Parisi–Sourlas dimensional reduction

Premises

In dimensionless units, the continuum random-field Ising model (RFIM) has energy

E = ∫dᵈx [(∇φ)²/2 + V(φ) − hφ], V = rφ²/2 + uφ⁴/24, u > 0.

The field h is Gaussian with zero mean and ⟨h(x)h(y)⟩ = Δδ(x − y). We work at zero temperature, where the tree diagrams sum to

−∇²φ + V′(φ) = h. (1)

We assume one solution for each h, as holds order by order in u for r > 0.

General statement

Impose (1) with an imaginary multiplier field ω, write its Jacobian with Grassmann fields ψ, ψ̄, and average over h. The weight is exp(−S), with

S = ∫dᵈx [ω(−∇²φ + V′) − Δω²/2 + ψ̄(−∇² + V″)ψ].

Introduce Grassmann coordinates with ∫dθ dθ̄ θ̄θ = 1 and the superfield Φ = φ + θ̄ψ + θψ̄ + θ̄θω. Then

S = ∫dᵈx dθ dθ̄ [−Φ(∇² + Δ ∂/∂θ ∂/∂θ̄)Φ/2 + V(Φ)].

This action is supersymmetric: it is invariant under rotations preserving X² = x² − 4θ̄θ/Δ. For rapidly decaying f, expanding in θ̄θ and integrating over two coordinates gives

∫dᵈx dθ dθ̄ f(X²) = −(4/Δ)∫dᵈx f′(x²) = (1/T)∫dᵈ⁻²x f(x²), T = Δ/(4π). (2)

The free propagator,

Δ∫₀^∞ dt t (4πt)^(−d/2) exp(−rt − X²/(4t)),

is T times the (d − 2)-dimensional one, evaluated at X². Each diagram is therefore a superposition of Gaussians in its n vertex positions, with an n × n matrix A. Ordinary coordinates give (πⁿ/det A)^(d/2) and Grassmann coordinates give (4/Δ)ⁿ det A. Their product, T⁻ⁿ(πⁿ/det A)^((d−2)/2), extends (2) to n vertices.

Correlations within a (d − 2)-dimensional subspace thus equal, diagram by diagram, those of the pure model (h = 0) in d − 2 dimensions with weight exp(−E/T).

Smallest model: one self-consistent mass

Define the Hartree model by replacing φ³ with 3⟨φ²⟩φ. Equation (1) becomes (−∇² + m²)φ = h, with one unknown, the inverse correlation length m = 1/ξ:

m² = r + u⟨φ²⟩/2.

For m > 0 the solution is unique, φ(k) = h(k)/(k² + m²). In the two cases below, let τ = r − r_c > 0, where r_c is the value at which m vanishes. Subtracting the critical equation gives m² = τ + uD/2, where D = ⟨φ²⟩(m) − ⟨φ²⟩(0). In both cases D stays finite as the momentum cutoff is removed.

With a random field in five dimensions,

D = (Δ/(12π³)) ∫₀^∞ dk k⁴[1/(k² + m²)² − 1/k⁴] = −Δm/(16π²).

For the pure Hartree model in three dimensions at temperature T,

D = (T/(2π²)) ∫₀^∞ dk k²[1/(k² + m²) − 1/k²] = −Tm/(4π).

These coincide for every m when T = Δ/(4π), the temperature required by (2). Both models obey

m² + gm = τ, g = uΔ/(32π²),

so ξ = 2/(√(g² + 4τ) − g). The local exponent is

ν_eff = −d ln ξ/d ln τ = (m + g)/(2m + g).

Assumed parameters u = 10 and Δ = 30 give T = 2.39 and g = 0.950. In both models:

• τ = 1: ξ = 1.58, ν_eff = 0.7145
• τ = 0.01: ξ = 96.0, ν_eff = 0.9893
• τ = 0.0001: ξ = 9500, ν_eff = 0.9999

As τ → 0, ξ approaches g/τ, so both have ν = 1.

The distance τ from the critical point is varied in the plot of ξ, at fixed u = 10 and Δ = 30; one curve serves for both the five-dimensional random-field Hartree model and the pure three-dimensional one at T = 2.39. On logarithmic axes its slope is −ν_eff, which passes from −1 on the critical line g/τ to −1/2 on the mean-field line 1/√τ. The crossover lies where the two lines meet, at τ = g² = 0.902.

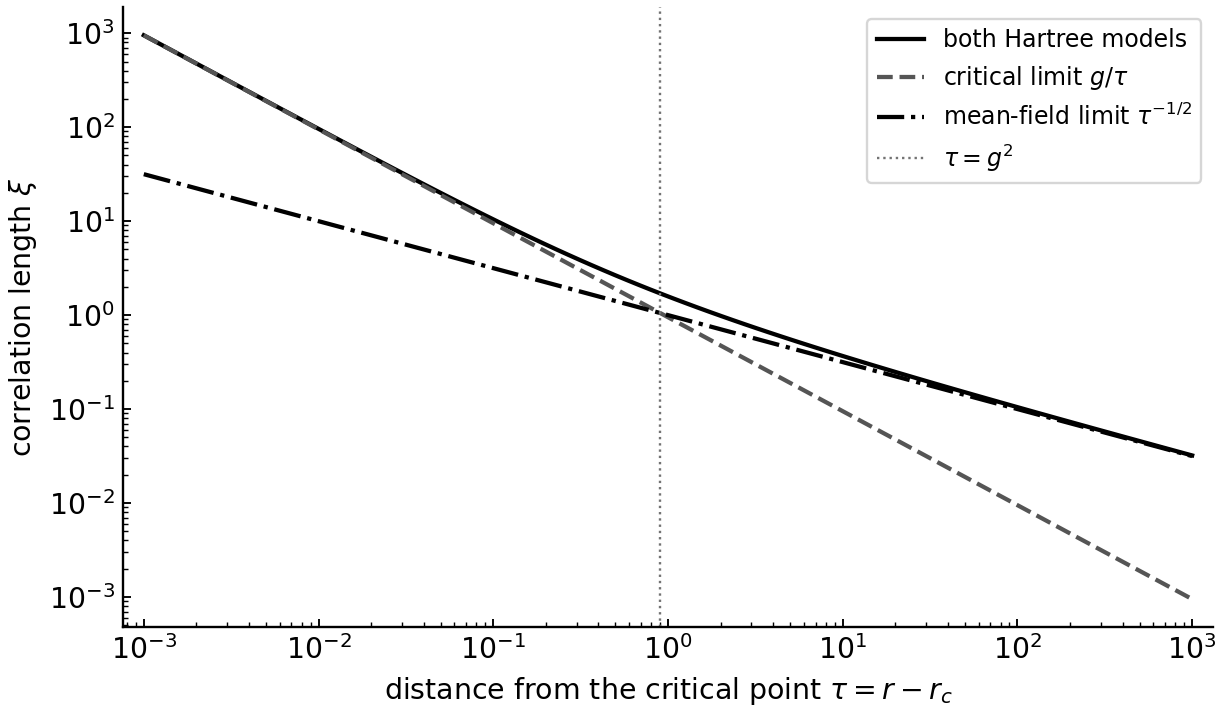

Five-dimensional RFIM and three-dimensional Ising model

The Hartree model keeps the tadpole diagrams; the general statement covers all diagrams. Since ε = 6 − d = 4 − (d − 2), the RFIM exponents equal the pure Ising exponents in d − 2 dimensions to all orders in ε. The Wilson–Fisher expansion ν = 1/2 + ε/12 + O(ε²) therefore serves both. The RFIM in d = 5 and the pure Ising model in three dimensions each have ε = 1, with first-order value ν = 0.583. Equality of their full exponents requires the further premise that these series determine the exponents at ε = 1.